\section*{The residue model}

\textbf{Lecturer.} An oxidised silicon wafer is drawn vertically, at constant speed $U>0$, from water containing dissolved silica at mass concentration $c_0$. We seek the speed that minimises $M$, the mass of silica left per unit area of one face after drying. Assume that the oxide is completely wetted, and that the silica is non-volatile, does not adsorb from the bath, and is too dilute to change the properties of the liquid.

\textbf{Student.} A slower wafer carries a thinner film. Why not pull as slowly as possible?

\textbf{Lecturer.} Because the meniscus evaporates meanwhile. Let $Q>0$ be the volume evaporated from the meniscus per unit width and time, taken to be independent of $U$. Let $h$ be the thickness of the film that leaves the top of the meniscus, moving with the wafer. In a steady state the bath supplies the net volume flux $Q+Uh$ per unit width. Assume that this flux brings silica at concentration $c_0$, and that no enriched liquid returns to the bath by diffusion or recirculation. The vapour takes no silica, so all of it leaves on the wafer, which exposes an area $U$ per unit width and time:
\begin{equation}
UM=c_0\,(Q+Uh). \label{eq:balance}
\end{equation}

\textbf{Student.} The film evaporates too, and you have left that out of $Q$.

\textbf{Lecturer.} Its silica was counted on leaving the meniscus. From there the film travels with the wafer, so drying leaves its silica per unit area unchanged.

For $h$ we assume the value that holds without evaporation, given by the Landau--Levich argument. Take a Newtonian liquid of viscosity $\eta$, density $\rho$ and uniform surface tension $\gamma$, with a stress-free surface and no inertia or disjoining pressure. With $g$ the gravitational acceleration, define the capillary length $\ell_c=\sqrt{\gamma/(\rho g)}$ and the capillary number $\mathrm{Ca}=\eta U/\gamma$, and require $\mathrm{Ca}^{1/3}\ll1$. Let $H(x)$ be the thickness at height $x$ in the region joining film and static meniscus. There we use lubrication flow driven by the wafer and by the capillary pressure $-\gamma H''$, without gravity. Constant volume flux means
\begin{equation}
UH+\frac{\gamma H^3}{3\eta}\,H'''=Uh. \label{eq:flux}
\end{equation}
Putting $H=hy$ and $x=\ell\xi$, with $\ell=h\,(3\,\mathrm{Ca})^{-1/3}$, turns this into $y^3y'''=1-y$, which contains no parameter. For the solution that tends to $y=1$ up the wafer, $y''$ tends to a pure number $C$ towards the bath. Matching the curvature $Ch/\ell^2$ to $\sqrt2/\ell_c$, the curvature at the top of a static, completely wetting meniscus, gives
\begin{equation}
h=k\,\ell_c\,\mathrm{Ca}^{2/3}=BU^{2/3},\qquad
B=k\,\ell_c\left(\frac{\eta}{\gamma}\right)^{2/3}, \label{eq:film}
\end{equation}
where $k=3^{2/3}C/\sqrt2$. The balance \eqref{eq:balance} becomes
\begin{equation}
M(U)=c_0\left(\frac{Q}{U}+BU^{2/3}\right). \label{eq:model}
\end{equation}
Call $E=c_0Q/U$ the evaporative part and $L=c_0BU^{2/3}$ the entrained part.

\section*{First derivation: the sign of the slope}

\textbf{Student.} One part falls and the other rises, so I would put the minimum where they are equal.

\textbf{Lecturer.} At a stationary point their slopes cancel, which is a different condition. Differentiate \eqref{eq:model}:
\begin{equation}
\frac{dM}{dU}=\frac{1}{U}\left(-E+\frac23L\right)
=\frac{c_0}{U^2}\left(\frac23BU^{5/3}-Q\right). \label{eq:slope}
\end{equation}
Where $E=L$ the slope is $-E/(3U)$, so the residue is still falling. The slope vanishes when $U^{5/3}=3Q/(2B)$, that is, at
\begin{equation}
U^*=\left(\frac{3Q}{2B}\right)^{3/5}. \label{eq:optimum}
\end{equation}

\textbf{Student.} That is a stationary point. You cannot appeal to convexity to make it the global minimum, because
\begin{equation}
\frac{d^2M}{dU^2}=\frac{2c_0}{9U^3}\left(9Q-BU^{5/3}\right)
\end{equation}
is negative for $U^{5/3}>9Q/B$.

\textbf{Lecturer.} We can use the sign of the first derivative instead. In the last form of \eqref{eq:slope} the prefactor is positive, and the bracket increases strictly from $-Q$ to infinity. It therefore changes sign once. The residue decreases on the whole interval $0<U<U^*$ and increases for all $U>U^*$, so $U^*$ is the unique global minimum.

At that speed \eqref{eq:slope} gives $L=\tfrac32E$. Hence
\begin{equation}
\left.\frac{E}{M}\right|_{U^*}=\frac{1}{1+3/2}=\frac25, \label{eq:share}
\end{equation}
and the least residue is
\begin{equation}
M^*=\frac52\,\frac{c_0Q}{U^*}
=\frac52\left(\frac23\right)^{3/5}c_0\,Q^{2/5}B^{3/5}. \label{eq:least}
\end{equation}

\section*{Second derivation: a bound that is attained}

\textbf{Student.} The fraction $2/5$ contains neither $Q$ nor $B$. Can you get it without finding the speed first, and without differentiating?

\textbf{Lecturer.} Start again from \eqref{eq:model}. The arithmetic mean of positive numbers is at least their geometric mean. If we write $M$ as a sum of pieces whose product is independent of $U$, we get a lower bound valid at every speed. Cut $E$ into $m$ equal pieces and $L$ into $n$ equal pieces. Their product is proportional to $U^{-m+2n/3}$, so the speed drops out when $3m=2n$. The smallest choice is $m=2$, $n=3$. With $a=E/2$ and $b=L/3$,
\begin{equation}
M=2a+3b,\qquad
a^2b^3=c_0^5\,\frac{Q^2}{4U^2}\,\frac{B^3U^2}{27}
=\frac{c_0^5Q^2B^3}{108}.
\end{equation}
The inequality for the five numbers $a,a,b,b,b$ then reads
\begin{equation}
M\ge5\,(a^2b^3)^{1/5}=5c_0\left(\frac{Q^2B^3}{108}\right)^{1/5}. \label{eq:bound}
\end{equation}

\textbf{Student.} If that inequality is proved by calculus, you have hidden the first derivation inside the second.

\textbf{Lecturer.} The case we need follows from a factorisation. Put $t=(b/a)^{1/5}>0$. Then
\begin{equation}
\begin{aligned}
2a+3b-5\,(a^2b^3)^{1/5}&=a\,(3t^5-5t^3+2)\\
&=a\,(t-1)^2\,(3t^3+6t^2+4t+2).
\end{aligned}
\end{equation}
The cubic has positive coefficients and so is positive for $t>0$. The difference is therefore non-negative, and it vanishes if and only if $t=1$, that is, $a=b$.

\textbf{Student.} A lower bound is not yet a minimum. Some speed has to reach it.

\textbf{Lecturer.} The condition $a=b$ is
\begin{equation}
\frac{Q}{2U}=\frac{BU^{2/3}}{3},
\end{equation}
and it has one positive solution, $U=(3Q/(2B))^{3/5}$. At that speed the bound is reached, and at every other speed it is exceeded. Equality makes all five pieces the same size, and two of them are evaporative, so the share $2/5$ follows by counting. Finally, $108=2^2\,3^3$ gives $5/108^{1/5}=\tfrac52(2/3)^{3/5}$, so the bound \eqref{eq:bound} equals the value \eqref{eq:least} from the first route.

\section*{The size of the optimum}

\textbf{Student.} How much did my guess of equal parts cost?

\textbf{Lecturer.} Put $u=U/U^*$. The two parts scale as $u^{-1}$ and $u^{2/3}$ from their shares at the optimum, so
\begin{equation}
\frac{M}{M^*}=\frac{2}{5u}+\frac35\,u^{2/3}. \label{eq:scaled}
\end{equation}
Equal parts occur at $u=(2/3)^{3/5}$, which is 0.784, and the residue there exceeds the minimum by 2.0 per cent. Halving the optimal speed adds 17.8 per cent, and doubling it adds 15.2 per cent.

\textbf{Student.} Those are ratios. What is the speed itself?

\textbf{Lecturer.} Inserting $B$ from \eqref{eq:film} into \eqref{eq:optimum} gives
\begin{equation}
U^*=\frac{\gamma}{\eta}\,\mathrm{Ca}^*,\qquad
\mathrm{Ca}^*=\left(\frac{3\eta Q}{2k\gamma\ell_c}\right)^{3/5}.
\end{equation}
For a water-like model liquid, assume a viscosity of 0.001 Pa\,s, a surface tension of 0.07 N/m and a density of 1000 kg/m$^3$. Assume also the round values 9.8 m/s$^2$ for $g$, 0.95 for $k$ and 100 $\mu$m$^2$/s for $Q$. The results that follow belong to this model.

The capillary length is 2.67 mm and the optimal speed is 0.252 mm/s. At this speed $\mathrm{Ca}^{1/3}$ is 0.0153, small compared with one as we required. The entrained film is 596 nm thick, and the evaporated volume per unit wafer area, $Q/U^*$, is 397 nm. For a bath holding 10 mg/m$^3$ of silica, $M^*$ is 9.93 ng/m$^2$, of which 3.97 ng/m$^2$ is evaporative. Counted as SiO$_2$ units of mass 60.08 amu, the total is 99.6 units per $\mu$m$^2$. Changing $c_0$ scales the residue in proportion and leaves $U^*$ unchanged.

The total residue has a shallow minimum at $U^*$, to the right of the point at 0.197 mm/s where its two parts cross. The figure shows $M$, $E$ and $L$ against speed for the model liquid, with $Q$ held at 100 $\mu$m$^2$/s and $c_0$ at 10 mg/m$^3$. On these logarithmic axes the parts are straight lines of slopes $-1$ and $2/3$, and $M$ approaches $E$ for slow withdrawal and $L$ for fast.

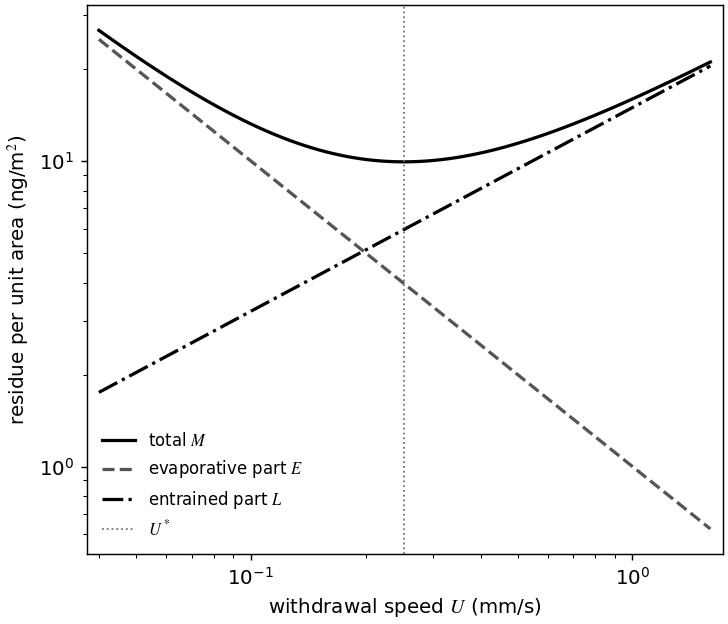

\section*{What each route assumes}

\textbf{Student.} Two methods agree. Does that establish the model?

\textbf{Lecturer.} No: they are independent as minimisations, but both start from \eqref{eq:model}. Both therefore assume steady withdrawal, complete wetting, a dilute non-volatile solute that neither adsorbs nor returns to the bath, a constant $Q$, and the Landau--Levich film with its conditions, unaltered by evaporation. The minimum is global for the function \eqref{eq:model}; for the wafer it is the minimum over the speeds at which those premises hold, provided $U^*$ is among them.

\textbf{Student.} What does the first route need beyond that?

\textbf{Lecturer.} It needs a differentiable residue and a slope that changes sign once, from negative to positive. It does not need a power law. For any positive, increasing, differentiable $h(U)$, the balance \eqref{eq:balance} gives the stationarity condition $U^2\,dh/dU=Q$. In terms of the local exponent $s=d\ln h/d\ln U$ this is $Q/U=sh$, so at a stationary point
\begin{equation}
\frac{E}{M}=\frac{s}{1+s}.
\end{equation}
The value $s=2/3$ returns \eqref{eq:share}. The stationary point is the global minimum if $U^2\,dh/dU$ increases strictly through $Q$.

\textbf{Student.} And the second route?

\textbf{Lecturer.} It needs no derivative. It assumes that both parts are positive and are pure powers of $U$, with exponents of opposite sign, over the whole range compared, since that is what makes the product of the pieces constant. It also needs the speed at which $a=b$ to be admissible. If the speed is confined to a closed interval that excludes $U^*$, the bound \eqref{eq:bound} remains true but is not reached. The first route then still locates the best speed: by the sign of \eqref{eq:slope}, it is the endpoint nearer to $U^*$.

\textbf{Student.} Suppose I drop a shared premise and let the oxide adsorb a fixed mass $M_a$ per unit area while it is still in the bath.

\textbf{Lecturer.} A term independent of speed has zero slope in the first route and adds to both sides of the bound in the second, so both still give \eqref{eq:optimum}. The evaporative part remains $2/5$ of the speed-dependent residue, and its share of the total becomes $\tfrac25\,M^*/(M^*+M_a)$.